\section*{Quantum yield and the photon limit on acid noise}

A small volume of photoresist, called a voxel here, absorbs a random number $n$ of photons during exposure. Photon number $i$ produces $m_i$ acid molecules, so the voxel receives
\begin{equation}
A=\sum_{i=1}^{n} m_i
\label{eq:sum}
\end{equation}
acids. The following premises hold throughout.
\begin{itemize}
\item The count $n$ follows a Poisson distribution of mean $N$.
\item The numbers $m_i$ are independent of each other and of $n$, and they share one distribution with finite $\langle m^2\rangle$.
\item The quantum yield $\phi=\langle m\rangle$ is the mean number of acids per absorbed photon, and $\phi>0$.
\item Each acid is counted in the voxel that absorbed its photon, before any diffusion.
\end{itemize}
Angle brackets denote averages. The noise measure is the relative variance $v=\mathrm{Var}(A)/\langle A\rangle^2$, and its square root $\sqrt{v}$ is the relative standard deviation.

\subsection*{Problem 1. From photon statistics to acid statistics}

Find the mean and the variance of $A$, and from them the relative variance $v$.

\textbf{Solution.} Hold $n$ fixed first. The sum then has $n$ independent terms, so its mean is $n\langle m\rangle$ and its variance is $n(\langle m^2\rangle-\langle m\rangle^2)$. The mean square is the variance plus the squared mean:
\begin{equation}
\langle A^2\rangle_n=n\left(\langle m^2\rangle-\langle m\rangle^2\right)+n^2\langle m\rangle^2 .
\label{eq:fixedn}
\end{equation}
Now average over $n$. For a Poisson distribution,
\begin{equation}
\langle n(n-1)\rangle=\sum_{n=2}^{\infty}\frac{e^{-N}N^n}{(n-2)!}=N^2 ,
\label{eq:factorial}
\end{equation}
which gives $\langle n^2\rangle=N^2+N$. Inserting this and $\langle n\rangle=N$ into \eqref{eq:fixedn}, the two terms $\mp N\langle m\rangle^2$ cancel, and
\begin{equation}
\langle A^2\rangle=N\langle m^2\rangle+N^2\langle m\rangle^2 .
\end{equation}
The mean is $\langle A\rangle=N\langle m\rangle$. Subtracting its square leaves $\mathrm{Var}(A)=N\langle m^2\rangle$, so
\begin{equation}
v=\frac{\langle m^2\rangle}{N\langle m\rangle^2} .
\label{eq:main}
\end{equation}
The variance contains the mean square of $m$, not its variance. A fluctuating photon count therefore leaves noise in $A$ even when every photon produces the same number of acids.

\subsection*{Problem 2. The limit set by the photons}

Split $v$ into a part caused by the photon count and a part caused by the conversion of photons into acids. Show that no distribution of $m$ brings $v$ below $1/N$, and state when the limit is reached.

\textbf{Solution.} Write $\langle m^2\rangle=\langle m\rangle^2+\mathrm{Var}(m)$ in \eqref{eq:main}:
\begin{equation}
v=\frac{1}{N}+\frac{1}{N}\,\frac{\mathrm{Var}(m)}{\langle m\rangle^2} .
\label{eq:split}
\end{equation}
The first term remains when $m$ does not fluctuate, so it belongs to the photon count. The second term belongs to the conversion. A variance cannot be negative, hence
\begin{equation}
v\ge\frac{1}{N} .
\label{eq:limit}
\end{equation}
Equality requires $\mathrm{Var}(m)=0$, which means that every absorbed photon produces the same number of acids. Whether that number is 1 or 10 makes no difference to $v$: a fixed multiplier $m$ turns $n$ into $A=mn$, and it scales the mean and the standard deviation by the same factor. Extra acids per photon repeat the information carried by the photon count and add no independent events to it.

\subsection*{Problem 3. Poisson-distributed acid numbers}

Let $m$ follow a Poisson distribution of mean $\phi$. Find $v$ and its limit for unbounded quantum yield at fixed $N$.

\textbf{Solution.} The sum in \eqref{eq:factorial}, with $n$ replaced by $m$ and $N$ by $\phi$, gives $\langle m(m-1)\rangle=\phi^2$. Therefore $\langle m^2\rangle=\phi^2+\phi$, and \eqref{eq:main} becomes
\begin{equation}
v_{\mathrm{P}}=\frac{\phi^2+\phi}{N\phi^2}=\frac{1}{N}\left(1+\frac{1}{\phi}\right) .
\label{eq:poisson}
\end{equation}
The term $1/(\phi N)$ is the inverse of the mean acid number, and it falls as the yield rises. The term $1/N$ does not depend on the yield. Thus
\begin{equation}
\lim_{\phi\to\infty}v_{\mathrm{P}}=\frac{1}{N} ,
\label{eq:infinite}
\end{equation}
and at every finite yield $v_{\mathrm{P}}$ lies above this limit.

\subsection*{Problem 4. At most one acid per photon}

Now let each absorbed photon produce one acid with probability $\phi$ and none with probability $1-\phi$, where $0<\phi\le1$.
\begin{enumerate}
\item[(a)] Find $v$ and compare it with \eqref{eq:poisson}.
\item[(b)] Find the full distribution of $A$.
\item[(c)] Show that no other distribution of whole acid numbers with the same mean $\phi$ gives less noise.
\end{enumerate}

\textbf{Solution.} (a) Since $m$ is 0 or 1, $m^2=m$ and $\langle m^2\rangle=\phi$. Equation \eqref{eq:main} gives
\begin{equation}
v_1=\frac{1}{\phi N} .
\label{eq:single}
\end{equation}
This is smaller than $v_{\mathrm{P}}$ by exactly $1/N$. The difference comes from the conversion: the variance of $m$ is $\phi(1-\phi)$ here and $\phi$ in the Poisson case, where one photon can produce two or more acids. The photon term $1/N$ of \eqref{eq:split} is the same in both cases.

(b) If $n$ photons are absorbed, the number of acids is binomial. Averaging over $n$ and setting $j=n-k$,
\begin{align}
P(A=k)&=\sum_{n=k}^{\infty}\frac{e^{-N}N^n}{n!}\,\frac{n!}{k!\,(n-k)!}\,\phi^k(1-\phi)^{n-k}\nonumber\\
&=\frac{e^{-N}(\phi N)^k}{k!}\sum_{j=0}^{\infty}\frac{[(1-\phi)N]^j}{j!}
=\frac{e^{-\phi N}(\phi N)^k}{k!} .
\label{eq:thin}
\end{align}
The acid count is itself Poisson-distributed, with mean $\phi N$. Its relative variance is the inverse of that mean, in agreement with \eqref{eq:single}.

(c) Every whole number $m\ge0$ satisfies $m^2\ge m$, so $\langle m^2\rangle\ge\phi$ and
\begin{equation}
v\ge\frac{1}{\phi N} .
\label{eq:integer}
\end{equation}
Equality holds when $m$ takes no values other than 0 and 1, which is the present case. Together with \eqref{eq:limit}, the noise is bounded from below by the larger of $1/N$ and $1/(\phi N)$. For $\phi<1$ the second bound is the stricter one.

\subsection*{Problem 5. Acid noise in a KrF onium-salt resist}

A model resist contains an onium salt that releases acid with a quantum yield of 0.2. A KrF laser exposes it at a vacuum wavelength $\lambda$ of 248 nm with a dose $D$ of 5 mJ/cm$^2$ entering the film. The voxel is a cube of edge $L$ = 20 nm at the top of the film. The absorption coefficient $\alpha$ is assumed to be 1000 cm$^{-1}$.

The model takes the onium salt as the sole absorber, follows the Beer--Lambert law for light travelling straight down, and leaves out reflected light and depletion of the salt. One absorbed photon splits at most one onium molecule, which releases one acid. Find the mean photon and acid numbers and the relative standard deviation of the acid count. What would the Poisson assumption of Problem 3 give instead?

\textbf{Solution.} The energy entering the top face is $DL^2$, and each photon carries $hc/\lambda$. The fraction absorbed over the depth $L$ is $1-e^{-\alpha L}$, so
\begin{equation}
N=\frac{DL^2\lambda}{hc}\left(1-e^{-\alpha L}\right) .
\label{eq:number}
\end{equation}
This gives $N$ = 49.9 absorbed photons and $\phi N$ = 9.98 acids on average.

The premise of at most one acid per photon selects \eqref{eq:single}. The relative standard deviation of the acid count is
\begin{equation}
\sqrt{v_1}=\frac{1}{\sqrt{\phi N}} ,
\end{equation}
which is 31.7\%. The photon limit $1/\sqrt{N}$ is 14.2\%. In terms of variance, the acid noise is $1/\phi$ = 5.0 times the photon limit. By \eqref{eq:split}, the photon count contributes the share $(1/N)/v_1=\phi$, or 20\%, of the variance, and the conversion contributes the rest.

The Poisson assumption would give $\sqrt{v_{\mathrm{P}}}$ = 34.7\%. Its variance is larger by the factor $v_{\mathrm{P}}/v_1=1+\phi$ = 1.2, because it admits photons that produce several acids.

\subsection*{Problem 6. Better yield or more dose?}

The same voxel is to reach a relative standard deviation $\delta$ of at most 12\%.
\begin{enumerate}
\item[(a)] Can a new acid generator achieve this at the original dose, with the absorption unchanged?
\item[(b)] What is the lowest dose that permits the target at any yield, and what dose does the present yield require?
\item[(c)] How does the noise change at the original dose if a hypothetical chemistry produces Poisson-distributed acid numbers of ever larger mean?
\end{enumerate}

\textbf{Solution.} (a) No. By \eqref{eq:limit}, the relative standard deviation cannot fall below $1/\sqrt{N}$, which is 14.2\% and exceeds the target. This conclusion covers every distribution of $m$ that meets the premises, including those with many acids per photon.

(b) Equation \eqref{eq:number} makes $N$ proportional to the dose. A new dose $D'$ gives $N'=ND'/D$ absorbed photons. The photon limit demands $N'\ge1/\delta^2$, so the lowest dose for any yield is
\begin{equation}
D_{\min}=\frac{D}{N\delta^2} ,
\label{eq:dmin}
\end{equation}
or 6.96 mJ/cm$^2$. It suffices if every absorbed photon produces exactly one acid. At the present yield, \eqref{eq:single} demands $\phi N'\ge1/\delta^2$, so
\begin{equation}
D_{\phi}=\frac{D}{\phi N\delta^2}=\frac{D_{\min}}{\phi} ,
\label{eq:dphi}
\end{equation}
or 34.8 mJ/cm$^2$. Raising the yield to one acid for every photon can therefore save a factor $1/\phi$ in dose. A further increase of the yield cannot lower the dose below $D_{\min}$.

(c) Equation \eqref{eq:poisson} with the original $N$ gives:

\begin{center}
\begin{tabular}{cc}
\hline
Mean acids per photon $\phi$ & $\sqrt{v_{\mathrm{P}}}$ in \% \\
\hline
0.2 & 34.7 \\
1 & 20.0 \\
5 & 15.5 \\
25 & 14.4 \\
$\infty$ & 14.2 \\
\hline
\end{tabular}
\end{center}

The noise falls with each step but ends at the photon limit, above the target. Within this model, a higher yield removes conversion noise, while the photon term falls only if the voxel absorbs more photons. By \eqref{eq:number}, at fixed voxel size and wavelength, that takes more dose or stronger absorption.

The Poisson noise approaches the photon limit only gradually as the yield rises, whereas the lower bound for whole acid numbers meets that limit at $\phi=1$ and then stays level, above the target of 12\%. The plot shows the relative standard deviation against $\phi$ at the original dose and absorption, with $N$ = 49.9 held fixed; the lower bound is the larger of $1/\sqrt{N}$ and $1/\sqrt{\phi N}$.

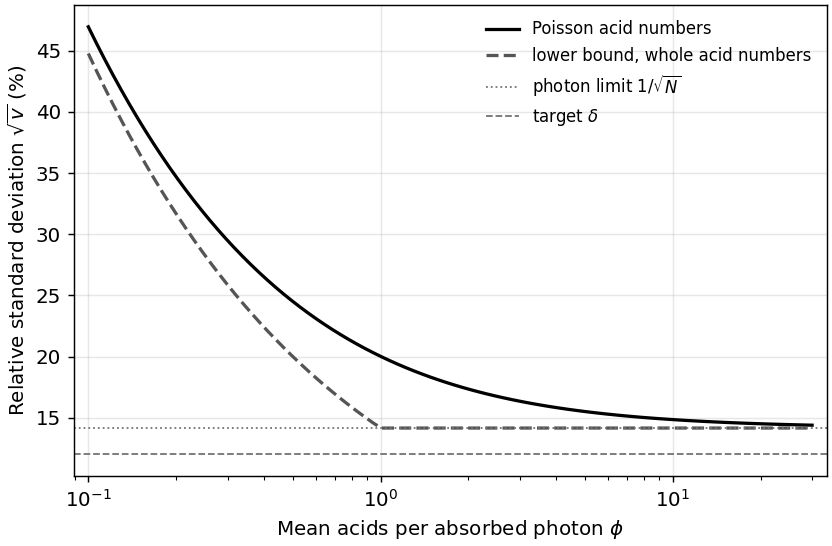

